# Mean direct ion flux on the floor of a trench: two independent derivations?

I am modelling a silicon isolation trench in an HBr/Cl$_2$ plasma. It is 50 nm wide and has aspect ratio 8. Ions enter through the mouth with a large vertical velocity and a small random sideways velocity, and some of them hit a side wall before they reach the floor.

Take the walls to be absorbing and the sideways velocity to be Gaussian. What is the direct ion flux on the floor, averaged over the floor width and divided by the flux on an open surface? I would like to see it derived in two different ways, with the assumptions of each, so that one derivation checks the other.

---

## Answer

Let the trench have width $w$ and depth $d$, let the ions have transverse temperature $T_i$, and let their vertical kinetic energy at the mouth be $eV_s$. The mean relative flux is

$$
F=\operatorname{erf}(a)-\frac{1-e^{-a^2}}{a\sqrt{\pi}},\qquad a=\frac{w}{d}\sqrt{\frac{eV_s}{k_BT_i}} .
$$

The first derivation stands on the floor and asks which ions can arrive there. The second never looks at the floor: it counts the ions that the walls remove.

### Model and conventions

The coordinate $x$ runs across the trench from $0$ to $w$. The coordinate $z$ runs downward from the mouth at $z=0$ to the floor at $z=d$. The trench is infinitely long in the third direction, so the velocity along it does not affect whether an ion hits a side wall. If a mask with vertical walls continues the trench upward, $d$ includes its thickness.

All ions are singly charged and share one vertical velocity $v_z$, fixed by $\tfrac12Mv_z^2=eV_s$. They fly straight inside the trench, without collisions or deflecting fields. The flux $\Gamma_0$ through the mouth, in ions per area and time, is uniform and equals the flux on an open horizontal surface.

The transverse velocity $v_x$ has the distribution

$$
g(v_x)=\sqrt{\frac{M}{2\pi k_BT_i}}\;\exp\!\left(-\frac{Mv_x^2}{2k_BT_i}\right).
$$

Because $v_z$ is the same for all ions, weighting by density and weighting by vertical flux give the same distribution of $v_x$.

What matters for the geometry is the slope $t=v_x/v_z$, the sideways travel per unit depth. Inserting $v_x=tv_z$ and $Mv_z^2=2eV_s$ turns the exponent into $-t^2eV_s/(k_BT_i)$. With

$$
\beta=\sqrt{\frac{k_BT_i}{eV_s}}
$$

the normalised slope distribution is

$$
p(t)=v_z\,g(tv_z)=\frac{1}{\beta\sqrt\pi}\,e^{-t^2/\beta^2}.
$$

Its standard deviation is $\beta/\sqrt2$, and $a=w/(\beta d)$. The ion mass has cancelled. Different singly charged ions from the HBr/Cl$_2$ mixture therefore have the same $F$ if they share $T_i$ and $V_s$.

The error function is defined by $\operatorname{erf}(s)=\frac{2}{\sqrt\pi}\int_0^s e^{-r^2}dr$, and $\operatorname{erfc}(s)=1-\operatorname{erf}(s)$.

## Route 1: look up from the floor

**Step 1: find the visible slopes.** Choose a floor point $x$. An ion that lands there with slope $t$ crossed the mouth plane at

$$
x'=x-td .
$$

It came through the opening if $0<x'<w$, which means

$$
\frac{x-w}{d}<t<\frac{x}{d}.
$$

The cross-section is a rectangle, and a rectangle is convex. The straight path from a point in the mouth to a point on the floor thus stays inside it and meets no wall. The inequality is the complete shadowing condition.

**Step 2: add up the flux at this point.** Ions of one slope form a parallel beam. Between mouth and floor the beam shifts sideways by $td$, but any strip of it that reaches the floor keeps its width, because $dx=dx'$ at fixed $t$. Each visible slope interval therefore delivers the flux $\Gamma_0\,p(t)\,dt$ to the floor. The local relative flux is

$$
f(x)=\int_{(x-w)/d}^{x/d}\frac{e^{-t^2/\beta^2}}{\beta\sqrt\pi}\,dt
=\frac12\left[\operatorname{erf}\!\left(\frac{x}{\beta d}\right)+\operatorname{erf}\!\left(\frac{w-x}{\beta d}\right)\right].
$$

With $u=x/w$ this becomes

$$
f=\frac12\left[\operatorname{erf}(au)+\operatorname{erf}\big(a(1-u)\big)\right].
$$

At the centre $f=\operatorname{erf}(a/2)$. At either corner $f=\tfrac12\operatorname{erf}(a)$, which is below one half: the adjacent wall blocks every ion from its side, and the opposite wall blocks the most slanted of the others. The derivative

$$
\frac{df}{du}=\frac{a}{\sqrt\pi}\left[e^{-a^2u^2}-e^{-a^2(1-u)^2}\right]
$$

is positive for $0\le u<\tfrac12$, so the flux rises steadily from corner to centre.

**Step 3: average over the floor.** The substitution $u\to1-u$ maps one error function onto the other, so both have the same average:

$$
F=\int_0^1 f\,du=\int_0^1\operatorname{erf}(au)\,du=\frac1a\int_0^a\operatorname{erf}(s)\,ds .
$$

Integrate by parts, using $\frac{d}{ds}\operatorname{erf}(s)=\frac{2}{\sqrt\pi}e^{-s^2}$:

$$
\int_0^a\operatorname{erf}(s)\,ds
=a\operatorname{erf}(a)-\frac{2}{\sqrt\pi}\int_0^a s\,e^{-s^2}ds
=a\operatorname{erf}(a)-\frac{1-e^{-a^2}}{\sqrt\pi}.
$$

Division by $a$ gives

$$
\boxed{F=\operatorname{erf}(a)-\frac{1-e^{-a^2}}{a\sqrt\pi}}
$$

## Route 2: count what the walls remove

**Step 1: write the ion balance.** Let $\Phi(z)$ be the downward flux of ions that have not yet touched a wall, averaged over the width at depth $z$ and divided by $\Gamma_0$. At the mouth $\Phi(0)=1$, and the quantity sought is $F=\Phi(d)$.

Let $\Gamma_0J(z)$ be the number of ions that strike one wall per wall area and time at depth $z$. Consider a slice between $z$ and $z+dz$, per unit length of trench. In steady state, what enters at the top and does not leave at the bottom has gone to one of the two walls:

$$
\Gamma_0w\,\Phi(z)-\Gamma_0w\,\Phi(z+dz)=2\,\Gamma_0J(z)\,dz .
$$

The balance is therefore

$$
\frac{d\Phi}{dz}=-\frac{2}{w}\,J(z).
$$

**Step 2: find the wall flux.** Take the wall at $x=w$. Where the beam with slopes between $t$ and $t+dt$ is present, its number density is $\Gamma_0\,p(t)\,dt/v_z$. Its velocity toward the wall is $tv_z$. The product is its contribution to the wall flux, $\Gamma_0\,t\,p(t)\,dt$.

An ion that strikes this wall at depth $z$ entered at $x'=w-tz$. The requirement $0<x'<w$ gives $0<t<w/z$. Steeper sideways paths would have to start behind the opposite wall. Thus

$$
J(z)=\int_0^{w/z}t\,p(t)\,dt
=\frac{\beta}{2\sqrt\pi}\left[1-\exp\!\left(-\frac{w^2}{\beta^2z^2}\right)\right].
$$

The other wall receives the same flux because $p(t)=p(-t)$.

**Step 3: integrate down the trench.** From $\Phi(0)=1$,

$$
F=1-\frac{\beta}{w\sqrt\pi}\int_0^d\left[1-\exp\!\left(-\frac{w^2}{\beta^2z^2}\right)\right]dz .
$$

Substitute $q=w/(\beta z)$. Then $dz=-\dfrac{w}{\beta q^2}\,dq$, the mouth corresponds to $q\to\infty$, and the floor corresponds to $q=a$:

$$
F=1-\frac1{\sqrt\pi}\int_a^\infty\frac{1-e^{-q^2}}{q^2}\,dq .
$$

Integrate by parts, with $-1/q$ as the antiderivative of $1/q^2$. The boundary term vanishes at infinity, which leaves

$$
\int_a^\infty\frac{1-e^{-q^2}}{q^2}\,dq
=\frac{1-e^{-a^2}}{a}+2\int_a^\infty e^{-q^2}dq
=\frac{1-e^{-a^2}}{a}+\sqrt\pi\,\operatorname{erfc}(a).
$$

Hence

$$
F=1-\operatorname{erfc}(a)-\frac{1-e^{-a^2}}{a\sqrt\pi}
$$

and, since $1-\operatorname{erfc}(a)=\operatorname{erf}(a)$,

$$
\boxed{F=\operatorname{erf}(a)-\frac{1-e^{-a^2}}{a\sqrt\pi}}
$$

## Limits

For small $a$, the expansions $\operatorname{erf}(a)=2a/\sqrt\pi+O(a^3)$ and $1-e^{-a^2}=a^2+O(a^4)$ give

$$
F=\frac{a}{\sqrt\pi}+O(a^3).
$$

A very deep trench thus has a mean floor flux proportional to $w/d$.

For large $a$, Route 2 supplies a simple bound. The bracket in $J$ is less than one, so $J<\beta/(2\sqrt\pi)$ at every depth $z>0$. Integration of the balance gives

$$
F>1-\frac{1}{a\sqrt\pi}=1-\frac{d}{w}\,\frac{\beta}{\sqrt\pi}.
$$

As $a$ grows, $F$ approaches this bound, because both $\operatorname{erfc}(a)$ and $e^{-a^2}/(a\sqrt\pi)$ decay as Gaussians. In that regime the lost fraction grows linearly with the aspect ratio.

## Numbers for your trench

The width of 50 nm and the aspect ratio of 8 give a depth of 400 nm. For the ions I take two assumed model parameters: $V_s=$ 100 V and $k_BT_i=$ 0.1 eV. The results below belong to this model.

The slope scale is $\beta=$ 0.0316. The standard deviation of the slope corresponds to an angle of 1.28° from the vertical. Over the full depth, the sideways displacement of an unobstructed ion has a standard deviation of 8.94 nm. The shadowing parameter is $a=$ 3.95, and

$$
F= 0.857 .
$$

The walls intercept 14.3 % of the ions that enter. The local relative flux is 0.995 at the centre of the floor and 0.500 at its corners.

The same ions in trenches of other aspect ratios give:

| $d/w$ | $a$ | $F$ | Bound $1-1/(a\sqrt\pi)$ |
|---|---|---|---|
| 2 | 15.8 | 0.964 | 0.964 |
| 4 | 7.91 | 0.929 | 0.929 |
| 8 | 3.95 | 0.857 | 0.857 |
| 16 | 1.98 | 0.715 | 0.715 |
| 32 | 0.988 | 0.482 | 0.429 |

At your aspect ratio, the bound and the full result agree to within one part in a million. At the largest aspect ratio in the table, the full formula is needed: the bound is more than five percent too low.

The mean flux first falls along the straight line of the bound, then bends away above it in trenches much deeper than yours. Both are plotted against the aspect ratio, with $V_s=$ 100 V and $k_BT_i=$ 0.1 eV held fixed.

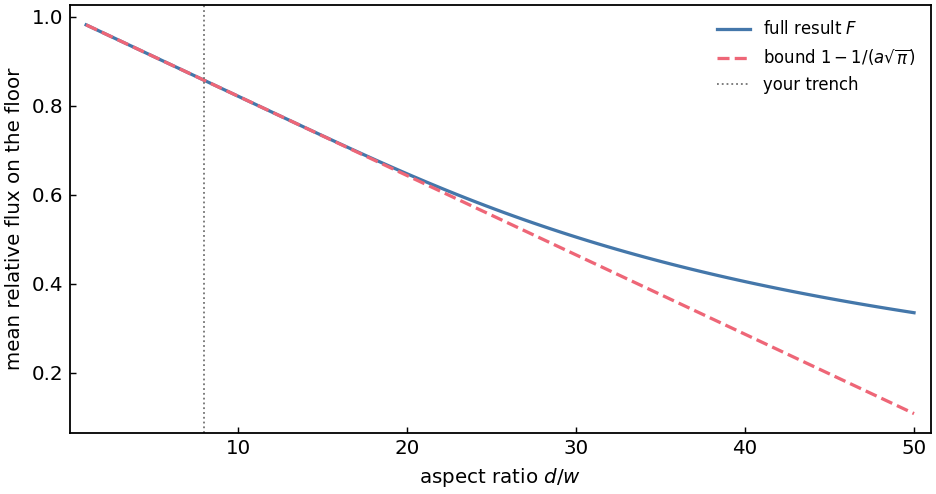

Since $F$ depends on $a$ alone, doubling the depth at fixed width can be offset by multiplying $V_s$ by four at fixed $T_i$.

## What each route assumes

### Premises shared by both

- The flux and the slope distribution are the same at every point of the mouth.
- Ions fly straight, so there are no collisions and no fields from charged walls inside the trench.
- All ions have the same vertical energy.
- The transverse velocity is Gaussian with zero mean.
- $F$ counts ions that arrive without having touched a wall.

The last point fixes what "absorbing" means here. If walls reflected ions, $F$ would still be the direct part of the floor flux, and the reflected ions would add a separate contribution.

The single energy can be relaxed. Ions of different energies do not influence one another in this model, so their fluxes add. If every energy group has the same $T_i$, the total relative flux is the average of $F$ over $V_s$, weighted by each group's share of the incoming flux.

### What Route 1 needs

Route 1 needs the mouth, the floor and a clear line between them. It does not need the wall flux, nor the detailed wall shape as long as the walls stay outside the rectangle that joins mouth and floor.

Suppose the walls bow outward while mouth and floor keep the width $w$. Every straight path from mouth to floor still lies inside the original rectangle. The same ions arrive, and $F$ is unchanged.

Route 1 also gives the local profile $f(x)$, which Route 2 does not determine.

### What Route 2 needs

Route 2 needs ion conservation in every slice and the wall flux at every depth. Its expression for $J(z)$ uses flat vertical walls over the whole depth. For the bowed trench, $J(z)$ would have to be derived again, although the total loss to the walls would remain $\Gamma_0w(1-F)$ per unit length.

It also uses a steady state. If the incoming flux varied during an ion's flight, the balance would need a term for the ions stored in the slice. In return, Route 2 tells you where the lost ions strike, which Route 1 leaves open.

### Where the Gaussian enters

Neither geometric argument depends on the Gaussian. Let $p(t)$ be any normalised, even slope distribution with a finite mean of $|t|$.

In Route 1, a beam of slope $t$ illuminates a floor width $w-|t|d$ if this is positive, and none otherwise. The average is therefore

$$
F=\int_{-w/d}^{w/d}\left(1-\frac{|t|d}{w}\right)p(t)\,dt .
$$

In Route 2, exchange the order of the integrals over $z$ and $t$. A slope $t>0$ contributes to the wall flux from $z=0$ down to the smaller of $d$ and $w/t$, so

$$
F=1-2\int_0^\infty \min\!\left(\frac{td}{w},\,1\right)p(t)\,dt .
$$

Because $2\int_0^\infty p\,dt=1$, this equals

$$
F=2\int_0^{w/d}\left(1-\frac{td}{w}\right)p(t)\,dt ,
$$

which is the Route 1 expression for an even $p$. The two counts agree before any particular distribution is chosen; inserting the Gaussian then produces the error function and the exponential in the boxed result.